# Optimum free-ligand pressure of an adduct-forming precursor, inferred from vapour pressures

In the equilibrium model below, a solid precursor ML that forms a single adduct with a neutral ligand B, of the same composition in the vapour and in the solid, has its greatest total metal pressure at the ligand pressure where the two solids coexist. This threshold can be inferred from readings of the metal pressure on both sides of it, none of which need lie at the maximum.

## Model

In the model system ML stands for a strontium bis(β-diketonate), with L denoting both anions together, and B for a polyamine. The premises are these.

1. The system is in equilibrium at a fixed temperature $T$.
2. The vapour is an ideal mixture of ML, B and one adduct $\mathrm{MLB}_q$. Each metal-bearing molecule contains one strontium atom.
3. The solids ML and $\mathrm{MLB}_q$ are pure and immiscible, and their chemical potentials do not depend on pressure. At least one of them is present, and B does not condense.
4. The partial pressure $p$ of free B is imposed from outside. Ligand bound in the adduct is not counted in $p$.

Three constants describe the equilibria.

| Equilibrium | Condition | Constant |
|---|---|---|
| $\mathrm{ML(s)\rightleftharpoons ML(g)}$ | $p_{\mathrm{ML}}=p_0$ | sublimation pressure $p_0$ |
| $\mathrm{ML(g)}+q\,\mathrm{B(g)}\rightleftharpoons\mathrm{MLB}_q\mathrm{(g)}$ | $p_{\mathrm{MLB}_q}=K\,p_{\mathrm{ML}}\,p^q$ | association constant $K$ |
| $\mathrm{ML(s)}+q\,\mathrm{B(g)}\rightleftharpoons\mathrm{MLB}_q\mathrm{(s)}$ | $p=b$ | threshold $b$ |

The total metal pressure is $P=p_{\mathrm{ML}}+p_{\mathrm{MLB}_q}$. The fraction of the metal in the vapour that is carried by the adduct is

$$f(p)=\frac{Kp^q}{1+Kp^q},$$

and $f_b$ denotes $f(b)$. A pressure standing alone in a logarithm is expressed in Pa, and $K$ in $\mathrm{Pa}^{-q}$.

## Data and problem

The following readings at $T$ = 450 K were made for this exercise and describe no real compound.

| $i$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| $p_i$ / Pa | 4 | 10 | 20 | 30 | 60 | 100 | 200 | 400 |
| $P_i$ / Pa | 2.22 | 2.74 | 3.85 | 4.72 | 5.49 | 4.82 | 4.61 | 4.29 |

The errors of the $\ln P_i$, rounding included, are taken to be independent and Gaussian, with zero mean and standard deviation $\sigma$ = 0.02. The $p_i$ have no random error, but their common scale has an independent relative standard error $\sigma_p$ = 0.03. The stoichiometry is assumed to be either $q=1$ or $q=2$.

The problem is to find $q$, $p_0$, $K$, $b$ and the greatest metal pressure, with their errors, and to choose the working ligand pressure.

## Statements

**1. Pressure law.** The total metal pressure is

$$P=\begin{cases}p_0\,(1+Kp^q), & p\le b,\\[2pt] Kp_0b^q+p_0\,(b/p)^q, & p\ge b.\end{cases}\tag{1}$$

It rises below $b$ and falls above $b$. Its maximum, at $p=b$, is

$$P_{\max}=p_0+p_{\mathrm a},\qquad p_{\mathrm a}=Kp_0b^q,\tag{2}$$

where $p_{\mathrm a}$ is the pressure of adduct molecules over the solid adduct.

**2. Inversion.** Readings from one side of the threshold do not determine $b$. Let $n_-$ readings lie below it and $n_+$ above it, with $h_i=0$ in the lower group and $h_i=1$ in the upper. For a trial $q$ and $K$ define

$$z_i=\ln P_i-\ln(1+Kp_i^q)+h_i\,q\ln p_i .$$

Let $\bar z_-$ and $\bar z_+$ be the group means, and $\bar z_{(i)}$ the mean of the group containing reading $i$. The least-squares value of $K$ minimises

$$\chi^2=\frac1{\sigma^2}\sum_i\left(z_i-\bar z_{(i)}\right)^2,\tag{3}$$

and the other two constants follow from

$$\ln p_0=\bar z_-,\qquad q\ln b=\bar z_+-\bar z_- .\tag{4}$$

The fit is admissible if this $b$ separates the two groups.

**3. Errors.** Put $f_i=f(p_i)$, with group means $\bar f_\pm$, and define

$$\Delta=\bar f_+-\bar f_-,\qquad S=\sum_i\left(f_i-\bar f_{(i)}\right)^2,\qquad c=f_b(1-\bar f_+)-(1-f_b)\bar f_- .$$

Let $s(X)$ be the standard deviation of the fitted $\ln X$, that is, the relative standard error of $X$. For a fixed grouping with $S>0$, and to first order in the random errors,

$$s(K)^2=\frac{\sigma^2}{S},\qquad s(b)^2=\frac{\sigma^2}{q^2}\left(\frac1{n_-}+\frac1{n_+}+\frac{\Delta^2}{S}\right),\tag{5}$$

$$s(p_0)^2=\sigma^2\left(\frac1{n_-}+\frac{\bar f_-^{\,2}}{S}\right),\qquad s(p_{\mathrm a})^2=\sigma^2\left(\frac1{n_+}+\frac{(1-\bar f_+)^2}{S}\right),\tag{6}$$

$$s(P_{\max})^2=\sigma^2\left(\frac{(1-f_b)^2}{n_-}+\frac{f_b^2}{n_+}+\frac{c^2}{S}\right).\tag{7}$$

A common scale error in the $P_i$ leaves $K$ and $b$ unchanged. The scale error of the $p_i$ adds $\sigma_p^2$ to $s(b)^2$ and $q^2\sigma_p^2$ to $s(K)^2$, and leaves $p_0$, $p_{\mathrm a}$ and $P_{\max}$ unchanged.

**4. Working pressure.** Let the ligand pressure be set to $e^{m}$ times the fitted threshold, on the same pressure scale as the data. Write $\varphi$ and $\Phi$ for the standard normal density and distribution function, and take $s(b)$ from (5). To first order in $\ln(p/b)$, with $f_b$ held at its fitted value, the expected loss $\ell=\ln(P_{\max}/P)$ is least for

$$m=\zeta\,s(b),\qquad \Phi(\zeta)=f_b,\qquad\text{where it equals}\qquad \langle\ell\rangle=q\,s(b)\,\varphi(\zeta).\tag{8}$$

## Solution for the data

### Stoichiometry and grouping

By statement 1, $b\le p_4$ would require $P(p_4)>P(p_5)$, and $b\ge p_6$ would require $P(p_6)>P(p_5)$. A difference of two logarithmic readings has the standard deviation $\sigma\sqrt2$. In this unit, reading 5 exceeds reading 4 by 5.3 and reading 6 by 4.6. Both possibilities are therefore rejected, which leaves $n_-=4$ or $n_-=5$.

Minimising (3) for the four remaining hypotheses gives the following values.

| $q$ | $n_-$ | $b$ / Pa from (4) | $\chi^2$ |
|---|---|---|---|
| 1 | 4 | 42.4 | 4.52 |
| 1 | 5 | 55.3 | 127 |
| 2 | 4 | 38.8 | 50.3 |
| 2 | 5 | 63.0 | 467 |

With eight readings and three fitted constants, $\chi^2$ for the correct hypothesis has five degrees of freedom in the linearised problem, hence mean 5 and variance 10. The first row lies within one standard deviation of that mean, and its threshold lies between $p_4$ and $p_5$, so it is admissible. Each other row exceeds the mean by more than ten standard deviations, and imposing admissibility cannot lower a minimum. The data thus select $q=1$ and $n_-=n_+=4$.

### Constants and their errors

For the selected fit, the adduct fractions and the residuals $r_i=\sigma^{-1}\ln[P_i/P(p_i)]$ are:

| $i$ | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| $f_i$ | 0.177 | 0.350 | 0.518 | 0.617 | 0.764 | 0.843 | 0.915 | 0.956 |
| $r_i$ | 0.27 | -0.98 | 1.02 | -0.31 | 0.58 | -0.95 | 0.90 | -0.53 |

These give $\bar f_-$ = 0.416, $\bar f_+$ = 0.869, $\Delta$ = 0.454 and $S$ = 0.134. At the threshold $f_b$ = 0.695, so that $c$ = −0.036. Equations (2) to (7) then yield the parameters of the model.

| Quantity | Value | Random relative error |
|---|---|---|
| $p_0$ | 1.82 Pa | 2.5 % |
| $K$ | 0.0538 Pa⁻¹ | 5.5 % |
| $b$ | 42.4 Pa | 2.9 % |
| $p_{\mathrm a}$ | 4.14 Pa | 1.2 % |
| $P_{\max}$ | 5.96 Pa | 0.78 % |

The fitted $\ln b$ lies 12 random standard errors from the nearest $\ln p_i$, which supports holding the grouping fixed. The inferred maximum is higher than every reading. It is 3.28 times the metal pressure without ligand, and 1.44 times the level $p_{\mathrm a}$ toward which the upper branch falls.

The pressure law (1), with $q=1$ and the fitted constants, is plotted against $p$ together with its two partial pressures and the readings at 450 K. Below the threshold $p_{\mathrm{ML}}$ stays at $p_0$ while the adduct pressure rises; above it the adduct pressure stays at $p_{\mathrm a}$ while $p_{\mathrm{ML}}$ falls. Their sum therefore peaks in a corner of height 5.96 Pa at $b$ = 42.4 Pa, in the gap between readings 4 and 5.

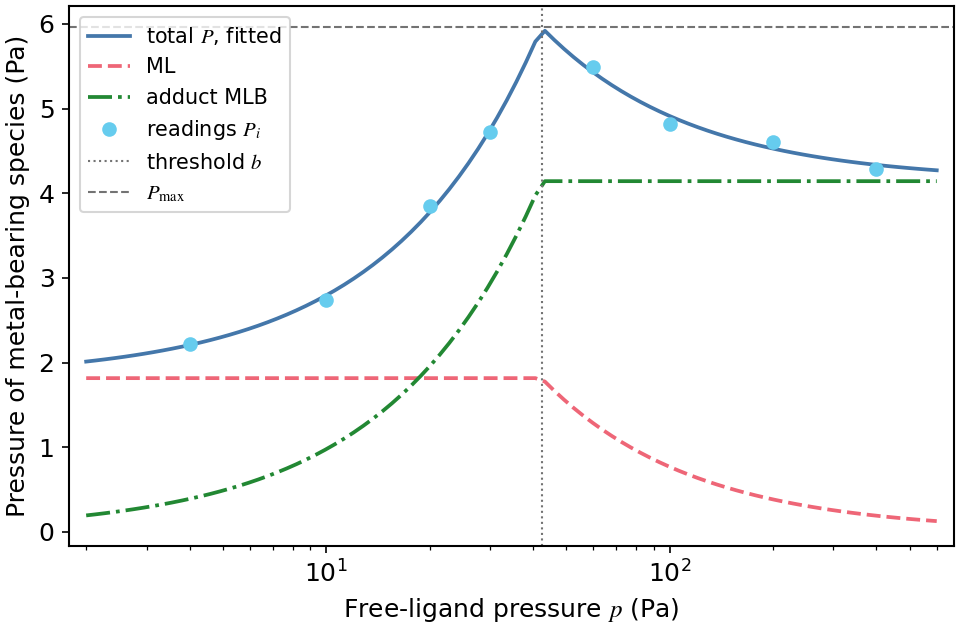

The term $\Delta^2/S$ in (5), which carries the uncertainty of $K$ into $b$, supplies 75 % of the random variance of $\ln b$. The height of the maximum is better determined than its position: the weights of the two group means in (7) are less than one, and the two terms of $c$ partly cancel. Including the scale error of the ligand pressure raises the relative error of $b$ to 4.1 % and that of $K$ to 6.2 %.

### Working pressure

Since $f_b>1/2$, the optimum offset is positive. Equation (8) gives $\zeta$ = 0.51 and a working pressure of 43.0 Pa. The expected loss of metal pressure is then 1.00 %, against 1.14 % when the pressure is set to the fitted threshold itself.

## Proofs

### Pressure law

The chemical potential of the ideal gas B is $\mu_{\mathrm B}^\circ+RT\ln(p/p^\circ)$, where $R$ is the gas constant and $p^\circ$ the standard pressure. The Gibbs energy of forming the solid adduct from solid ML vanishes at $p=b$ by definition, so

$$\Delta G=\mu_{\mathrm{MLB}_q(\mathrm s)}-\mu_{\mathrm{ML(s)}}-q\mu_{\mathrm B}=qRT\ln(b/p).$$

For $p<b$ this is positive, and the stable solid is ML. Then $p_{\mathrm{ML}}=p_0$, and the gas equilibrium gives the adduct the pressure $Kp_0p^q$. Their sum is the first line of (1).

For $p>b$ the stable solid is the adduct. It fixes the chemical potential of ML at

$$\mu_{\mathrm{ML}}=\mu_{\mathrm{MLB}_q(\mathrm s)}-q\mu_{\mathrm B}=\mu_{\mathrm{ML(s)}}+\Delta G .$$

Hence $p_{\mathrm{ML}}=p_0e^{\Delta G/RT}=p_0(b/p)^q$. The adduct pressure $Kp_{\mathrm{ML}}p^q=Kp_0b^q$ is then independent of $p$, and the sum is the second line of (1).

The two branches meet at $p=b$ with the value (2). Their logarithmic slopes are

$$\frac{d\ln P}{d\ln p}=\begin{cases}qf, & p<b,\\ -q(1-f), & p>b.\end{cases}\tag{9}$$

Because $0<f<1$, the first is positive and the second negative. The maximum is therefore a corner at $p=b$.

### Inversion

The lower branch of (1) does not contain $b$. The upper branch can be written $P=p_0b^q(K+p^{-q})$, in which $p_0$ and $b$ enter through the single product $p_0b^q$. Neither branch taken alone determines $b$.

The two branches combine into

$$\ln P(p_i)=\ln p_0+\ln(1+Kp_i^q)+h_i\,q\,(\ln b-\ln p_i).\tag{10}$$

The residual $\ln P_i-\ln P(p_i)$ is thus $z_i-\ln p_0$ in the lower group and $z_i-(\ln p_0+q\ln b)$ in the upper. At fixed $K$ each group has its own free constant, and the constant that minimises a sum of squared deviations is the mean. This proves (4) and leaves (3) to be minimised. Since $\partial z_i/\partial\ln K=-f_i$, the minimum satisfies the single equation

$$\sum_i\left(z_i-\bar z_{(i)}\right)f_i=0 .$$

### Propagation of errors

Let the readings $\ln P_i$ have errors $\varepsilon_i$, and write $\kappa=\delta\ln K$. Differentiating (10) gives

$$\delta\ln P(p_i)=\delta\ln p_0+f_i\,\kappa+h_i\,q\,\delta\ln b=u_{(i)}+\left(f_i-\bar f_{(i)}\right)\kappa,$$

with the group constants

$$u_-=\delta\ln p_0+\bar f_-\kappa,\qquad u_+=\delta\ln p_0+\bar f_+\kappa+q\,\delta\ln b .$$

The coefficients of $u_-$, $u_+$ and $\kappa$ form three vectors with components $1-h_i$, $h_i$ and $f_i-\bar f_{(i)}$. These are mutually orthogonal, with squared lengths $n_-$, $n_+$ and $S$. Least squares projects the errors on each vector separately:

$$u_\pm=\bar\varepsilon_\pm,\qquad \kappa=\frac1S\sum_i\left(f_i-\bar f_{(i)}\right)\varepsilon_i .$$

By the same orthogonality the three quantities are uncorrelated, with variances $\sigma^2/n_\pm$ and $\sigma^2/S$. Solving for the original parameters gives

$$\delta\ln p_0=u_--\bar f_-\kappa,\qquad q\,\delta\ln b=u_+-u_--\Delta\,\kappa,\qquad \delta\ln p_{\mathrm a}=u_++(1-\bar f_+)\kappa .$$

From (2), $p_{\mathrm a}/P_{\max}=f_b$, so

$$\delta\ln P_{\max}=(1-f_b)\,\delta\ln p_0+f_b\,\delta\ln p_{\mathrm a}=(1-f_b)u_-+f_bu_++c\,\kappa .$$

Adding the variances in each expression proves (5), (6) and (7).

Multiplying all $P_i$ by a factor $\lambda$ shifts every $z_i$ by $\ln\lambda$. This changes neither (3) nor $\bar z_+-\bar z_-$, so $K$ and $b$ stay fixed. If all $p_i$ are multiplied by $\lambda$, the replacements $b\to\lambda b$ and $K\to\lambda^{-q}K$ restore every value of (1), with $p_0$ and $Kb^q$ unaltered. As $\ln\lambda$ has the standard deviation $\sigma_p$ and is independent of the $\varepsilon_i$, the stated additions to the variances follow.

### Expected loss

Put $d=\ln(p/b)$, with $b$ the true threshold. The scale error cancels in this ratio because the setting and the data share one scale. To first order, $d$ is therefore Gaussian with mean $m$ and standard deviation $s=s(b)$. By (9), the loss is $-qf_bd$ for $d<0$ and $q(1-f_b)d$ for $d>0$, that is,

$$\ell=q\left[\max(0,d)-f_bd\right].$$

The Gaussian average of $\max(0,d)$ is $s\,\varphi(m/s)+m\,\Phi(m/s)$. Hence

$$\langle\ell\rangle=q\left\{s\,\varphi(m/s)+m\left[\Phi(m/s)-f_b\right]\right\},\qquad \frac{d\langle\ell\rangle}{dm}=q\left[\Phi(m/s)-f_b\right].$$

At $m=0$ the expected loss is $qs/\sqrt{2\pi}$. The derivative increases with $m$ and vanishes where $\Phi(m/s)=f_b$, so that point is the minimum. There the square bracket in $\langle\ell\rangle$ is zero, which gives (8).